\section{Finite-beam theorem for the inverse-radius disc scan}

A wafer disc spins about its axis while the distance $R$ between the axis and the nominal beam centre is swept at a speed proportional to $1/R$. This page derives the dose that a beam of finite size leaves at disc radius $r$. The result has three parts.
\begin{itemize}
\item A beam particle displaced by $(x,y)$ from the nominal centre contributes the relative dose $1-x/\sqrt{r^2-y^2}$.
\item A radially symmetric beam centred on its nominal position gives a uniform dose, whatever its size, as long as the sweep overscans the wafer zone by the beam radius at both ends.
\item A radial centroid error $x_0$ changes the dose by about $-x_0/r$, and this change cannot be removed by adjusting the total dose.
\end{itemize}

\subsection{Premises and conventions}

\begin{enumerate}
\item The disc is flat, and the ions travel parallel to its axis. The dose $D(r)$ is the number of ions arriving per unit area on the ring of radius $r$, averaged over azimuth.
\item At the disc plane, $x$ is measured from the nominal beam centre along the sweep line, positive away from the axis, and $y$ is measured perpendicular to that line. With the disc axis as origin, a beam particle of offset $(x,y)$ lands at $(R+x,\,y)$.
\item The beam delivers ions at the constant rate $J=I/e$, where $I$ is the current and each ion carries one elementary charge $e$. The fraction of ions with offsets in $dx\,dy$ is $f(x,y)\,dx\,dy$, with
\begin{equation}
\iint f\,dx\,dy=1,\qquad f\ge 0,\qquad f=0\ \text{for}\ x^2+y^2>b^2 .
\label{eq:profile}
\end{equation}
The profile $f$ stays the same during the sweep. The length $b$ is the reach of the beam, measured from the nominal centre. Averages over the beam are written $\langle g\rangle=\iint f\,g\,dx\,dy$.
\item Between the limits $R_1>0$ and $R_2$ the sweep obeys
\begin{equation}
\left|\frac{dR}{dt}\right|=\frac{k}{R},\qquad R_1\le R\le R_2,
\label{eq:schedule}
\end{equation}
with a constant $k>0$. One sweep is one passage between the limits, in either direction. The beam is blocked while the motion reverses.
\item The wafer zone $r_1\le r\le r_2$ is fully overscanned:
\begin{equation}
R_1+b\le r_1,\qquad r_2\le R_2-b .
\label{eq:overscan}
\end{equation}
\end{enumerate}

It makes no difference whether the beam or the disc axis moves, because $R$ is their relative distance.

\subsection{Step 1: each particle offset reaches each ring once per sweep}

Fix an offset $(x,y)$ inside the beam and a radius $r$ in the wafer zone. The particle lands on the ring when
\begin{equation}
(R+x)^2+y^2=r^2 .
\label{eq:ring}
\end{equation}
Premise \eqref{eq:overscan} gives $r\ge R_1+b>b$, so $r^2>x^2+y^2$ and therefore $\sqrt{r^2-y^2}>|x|$. Equation \eqref{eq:ring} has two roots. The root $R=-x-\sqrt{r^2-y^2}$ is negative and lies outside the sweep. The other root is positive:
\begin{equation}
R=\sqrt{r^2-y^2}-x .
\label{eq:root}
\end{equation}

This root lies between the sweep limits. The nominal centre $(R,0)$ and the landing point $(R+x,y)$ are separated by $\sqrt{x^2+y^2}\le b$, and their distances from the axis are $R$ and $r$. The triangle inequality gives $|R-r|\le b$. With \eqref{eq:overscan} it follows that $R_1\le R\le R_2$. Every part of the beam thus crosses every ring of the wafer zone once per sweep, while the schedule \eqref{eq:schedule} is in force.

\subsection{Step 2: the dose from one particle offset}

Let $s=R+x$, which equals $\sqrt{r^2-y^2}$ on the ring. At fixed offset, $dR=ds$. Differentiating $s^2=r^2-y^2$ gives $s\,ds=r\,dr$. By \eqref{eq:schedule}, the time that this part of the beam spends between $r$ and $r+dr$ is
\begin{equation}
dt=\frac{R\,dR}{k}=\frac{(s-x)\,ds}{k}=\frac{1}{k}\,\frac{s-x}{s}\,r\,dr .
\label{eq:dwell}
\end{equation}
In that time $J f\,dx\,dy\,dt$ ions arrive on a ring of area $2\pi r\,dr$. Division by the area cancels $r\,dr$ and leaves the contribution
\begin{equation}
dD=\frac{J}{2\pi k}\left(1-\frac{x}{\sqrt{r^2-y^2}}\right)f(x,y)\,dx\,dy .
\label{eq:kernel}
\end{equation}
The bracket is the relative dose of the particle offset. It equals 1 for $x=0$, at any $y$. It is below 1 for particles on the outer side of the nominal centre: when they reach the ring, the nominal centre is at a smaller $R$, where the sweep is faster.

Integration over the beam gives the dose per sweep,
\begin{equation}
\frac{D(r)}{D_0}=1-\left\langle\frac{x}{\sqrt{r^2-y^2}}\right\rangle,\qquad D_0=\frac{J}{2\pi k}.
\label{eq:dose}
\end{equation}
The sweep time is $T=\int_{R_1}^{R_2}R\,dR/k=(R_2^2-R_1^2)/(2k)$. Eliminating $k$ yields
\begin{equation}
D_0=\frac{J\,T}{\pi\,(R_2^2-R_1^2)} .
\label{eq:D0}
\end{equation}
Thus $D_0$ is the number of ions in a sweep divided by the area of the annulus that the nominal centre covers.

\subsection{Step 3: which beams give a uniform dose}

Collect the $x$-dependence at each height $y$ in the function
\begin{equation}
m(y)=\int x\,f(x,y)\,dx ,
\qquad
\frac{D(r)}{D_0}=1-\int_{-b}^{b}\frac{m(y)}{\sqrt{r^2-y^2}}\,dy .
\label{eq:m}
\end{equation}
The square root is even in $y$, so an odd $m(y)$ integrates to zero.

\textbf{Theorem.} Under the premises above, with $r_1<r_2$, the dose is constant throughout the wafer zone if and only if $m(y)+m(-y)=0$ for almost every $y$. The constant is then $D_0$.

\emph{Sufficiency.} If $m$ is odd, the integral in \eqref{eq:m} vanishes at every $r$ in the zone, and $D=D_0$.

\emph{Necessity.} Since $|y|\le b<r$, the binomial series
\begin{equation}
\frac{1}{\sqrt{r^2-y^2}}=\sum_{j=0}^{\infty}\frac{1}{4^j}\binom{2j}{j}\frac{y^{2j}}{r^{2j+1}}
\label{eq:binomial}
\end{equation}
converges uniformly in $y$ and can be integrated term by term:
\begin{equation}
\frac{D(r)}{D_0}=1-\sum_{j=0}^{\infty}\frac{1}{4^j}\binom{2j}{j}\frac{\langle x\,y^{2j}\rangle}{r^{2j+1}} .
\label{eq:series}
\end{equation}
The sum is a power series in $u=1/r$ that converges for $|u|<1/b$. If it is constant on an interval of $u$, it is constant on the whole interval of convergence, by the identity theorem for power series. Its value at $u=0$ is zero, so the constant is zero and each coefficient vanishes. The binomial factors are positive, hence $\langle x\,y^{2j}\rangle=\int y^{2j}m(y)\,dy=0$ for every $j$. The even part of $m$ then has zero moments of all orders, since its odd moments vanish by parity. By the Weierstrass approximation theorem its integral against any continuous function on $[-b,b]$ is zero, so it vanishes almost everywhere. This completes the proof.

Three consequences follow.
\begin{itemize}
\item \textbf{Mirror symmetry suffices.} If $f(-x,y)=f(x,y)$, then $m(y)=0$ at every $y$. Radially symmetric beams belong to this class. A displacement along $y$ preserves this mirror symmetry, so it leaves the dose uniform if \eqref{eq:overscan} holds with the enlarged reach $b$.
\item \textbf{Point symmetry suffices.} If $f(-x,-y)=f(x,y)$, the substitution $x\to-x$ gives $m(-y)=-m(y)$. A centred elliptical beam with tilted axes therefore also gives a uniform dose.
\item \textbf{Size enters through the overscan.} The beam size does not appear in $D_0$ at fixed $J$ and $k$. It is limited by \eqref{eq:overscan}, which requires $b\le r_1-R_1$ and $b\le R_2-r_2$.
\end{itemize}

The price of a larger symmetric beam is sweep time. The fraction of the ions in a sweep that lands in the zone is
\begin{equation}
\eta=\frac{\pi(r_2^2-r_1^2)D_0}{J\,T}=\frac{r_2^2-r_1^2}{R_2^2-R_1^2}.
\label{eq:eta}
\end{equation}
For the tightest permitted limits, $R_1=r_1-b$ and $R_2=r_2+b$, the denominator factorises as $(r_1+r_2)(r_2-r_1+2b)$. Then $\eta=(r_2-r_1)/(r_2-r_1+2b)$, which decreases as $b$ grows.

\subsection{A second proof for radially symmetric beams}

The same uniformity follows from a picture in the frame of the disc. There the nominal centre has polar coordinates $(R,\theta)$, and the azimuthal average of the dose is an average over $\theta$. The weight of a position of the centre is
\begin{equation}
dt\,\frac{d\theta}{2\pi}=\frac{R\,dR\,d\theta}{2\pi k}=\frac{d^2q}{2\pi k},
\label{eq:area}
\end{equation}
where $d^2q$ is the area element at the position $\mathbf q$ of the centre. The inverse-radius schedule thus spreads the centre evenly over the annulus. In the disc frame the beam profile turns with $\theta$, but a radially symmetric profile $f=F(\sqrt{x^2+y^2})$ is unchanged by turning. The dose at a point $\mathbf p$ of the wafer zone is
\begin{equation}
D=\frac{J}{2\pi k}\int F(|\mathbf p-\mathbf q|)\,d^2q=\frac{J}{2\pi k}=D_0 .
\label{eq:convolution}
\end{equation}
The integral equals 1 because \eqref{eq:overscan} places the whole circle $|\mathbf p-\mathbf q|\le b$ inside the annulus, and $F$ is normalised.

\subsection{Step 4: a radial centroid error}

Now let a mirror-symmetric beam be displaced by $x_0$ along the sweep line, while the schedule still refers to the nominal centre. At each $y$ the mean of $x$ is $x_0$, so $m(y)=x_0\,p(y)$ with $p(y)=\int f\,dx$. Equation \eqref{eq:m} becomes
\begin{equation}
\frac{D(r)}{D_0}=1-x_0\,A(r),\qquad A(r)=\int\frac{p(y)}{\sqrt{r^2-y^2}}\,dy .
\label{eq:shift}
\end{equation}
If the beam extends over $|y|\le h$, the square root lies between $\sqrt{r^2-h^2}$ and $r$. Since $p$ is normalised,
\begin{equation}
\frac1r\le A(r)\le\frac{1}{\sqrt{r^2-h^2}} .
\label{eq:bracket}
\end{equation}
The series \eqref{eq:binomial} supplies the leading terms,
\begin{equation}
\frac{D(r)}{D_0}-1=-\frac{x_0}{r}\left(1+\frac{\langle y^2\rangle}{2r^2}+\dots\right).
\label{eq:leading}
\end{equation}
An outward error, $x_0>0$, lowers the dose, and it lowers it more at small $r$.

A change in the number of sweeps multiplies $D(r)$ by a common factor. It leaves the ratio
\begin{equation}
\frac{D(r_2)}{D(r_1)}=\frac{1-x_0A(r_2)}{1-x_0A(r_1)}
\label{eq:ratio}
\end{equation}
unchanged. Because $1/\sqrt{r^2-y^2}$ falls with $r$ at every $y$, $A(r_2)<A(r_1)$, and the ratio differs from 1 for any $x_0\ne0$. The error is removed by correcting the schedule. If the speed is made proportional to $1/(R+x_0)$, the true beam centre $c=R+x_0$ obeys the inverse-radius law. Steps 1 to 3 then apply with $c$ in place of $R$, given that the limits of $c$ satisfy the overscan condition.

\subsection{Illustration: O$^+$ buried-oxide implant}

Consider a model implanter with a round O$^+$ beam of diameter 40 mm. Its current density is assumed uniform across the beam, whose radius is $a$. The other data are chosen for the exercise.

\begin{center}
\begin{tabular}{ll}
Wafer zone $r_1$ to $r_2$ & 400 mm to 600 mm\\
Sweep limits $R_1$ to $R_2$ & 375 mm to 625 mm\\
Beam current $I$ & 50 mA\\
Time per sweep $T$ & 20 s\\
Number of sweeps & 500\\
Radial centroid error $x_0$ & 2 mm, outward
\end{tabular}
\end{center}

\textbf{Overscan.} The reach from the nominal centre is $b=a+x_0$, which is 22 mm. The margins $r_1-R_1$ and $R_2-r_2$ are 25 mm and 25 mm. Both exceed $b$, so \eqref{eq:overscan} holds with and without the centroid error.

\textbf{Schedule and intended dose.} From the sweep time, $k=(R_2^2-R_1^2)/(2T)$ is 62.5 cm$^2$/s. The sweep speed is 16.7 mm/s at the inner limit and 10 mm/s at the outer limit. Equation \eqref{eq:D0} gives 7.95 × 10¹⁴ cm$^{-2}$ per sweep, and the full set of sweeps gives 3.97 × 10¹⁷ cm$^{-2}$.

\textbf{Centred beam.} At $r_1$ the particles at the outer edge of the beam, $x=a$ and $y=0$, have a relative dose that is 5\% below 1. Those at the inner edge, $x=-a$, are above 1 by the same amount. The beam is mirror symmetric, so these contributions cancel in pairs and the dose equals the intended value throughout the zone. By \eqref{eq:eta}, 80\% of the ions in each sweep land in the zone.

\textbf{Displaced beam.} For uniform current density, $p(y)=2\sqrt{a^2-y^2}/(\pi a^2)$. With $y=a\tau$,
\begin{equation}
A(r)=\frac{2}{\pi}\int_{-1}^{1}\frac{\sqrt{1-\tau^2}}{\sqrt{r^2-a^2\tau^2}}\,d\tau,
\qquad \langle y^2\rangle=\frac{a^2}{4}.
\label{eq:uniform}
\end{equation}

\begin{center}
\begin{tabular}{lll}
Radius & Dose deficit $x_0A(r)$ & Estimate $x_0/r$\\
\hline
400 mm & 0.50016\% & 0.50000\%\\
600 mm & 0.33338\% & 0.33333\%
\end{tabular}
\end{center}

An independent count confirms the deficit. When the true beam centre is at distance $c$ from the axis, the beam covers the fraction $\varphi/\pi$ of the ring, where the law of cosines gives $\cos\varphi=(r^2+c^2-a^2)/(2rc)$. The flux there is $J/(\pi a^2)$, and the time element is $(c-x_0)\,dc/k$. Division of the accumulated dose by $D_0$ yields
\begin{equation}
\frac{D(r)}{D_0}=\frac{2}{\pi a^2}\int_{r-a}^{r+a}(c-x_0)\,\varphi(c)\,dc .
\label{eq:arc}
\end{equation}
At $r_1$, numerical integration of the term in $c$ gives 1, and that of the term in $x_0$ reproduces $-x_0A(r_1)$.

For the full implant, the deficit at $r_1$ amounts to 1.99 × 10¹⁵ cm$^{-2}$. Extra sweeps can restore the intended dose at one radius, but the outer edge of the zone still receives 0.168\% more than the inner edge. Referring the schedule to the true beam centre removes this difference.

A centred beam is compared with one displaced outward by 2 mm, before and after extra sweeps restore the intended dose at $r_1$. The deviation from the intended dose is plotted across the wafer zone for the round beam of diameter 40 mm. The centred beam stays at zero, while the extra sweeps lift the curve of the displaced beam without flattening it, so the dose still rises towards $r_2$.

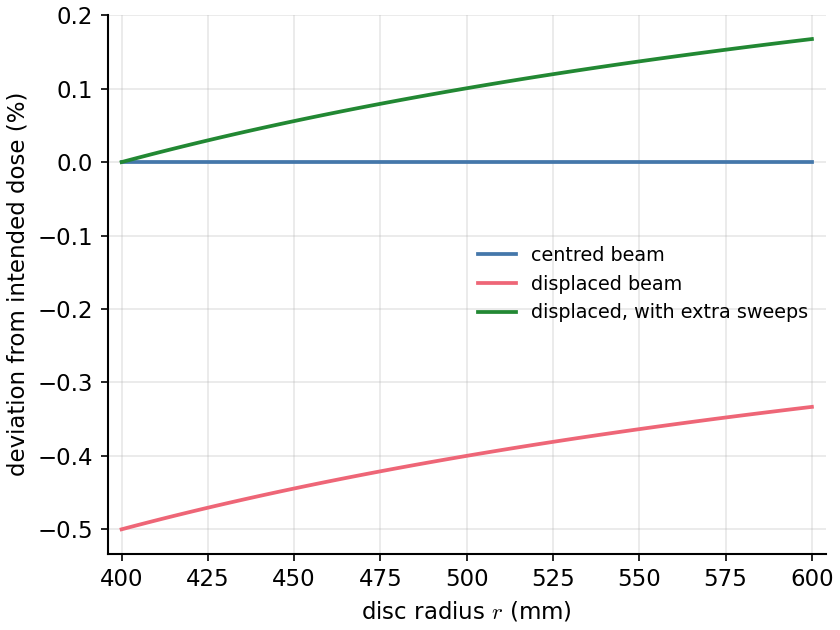

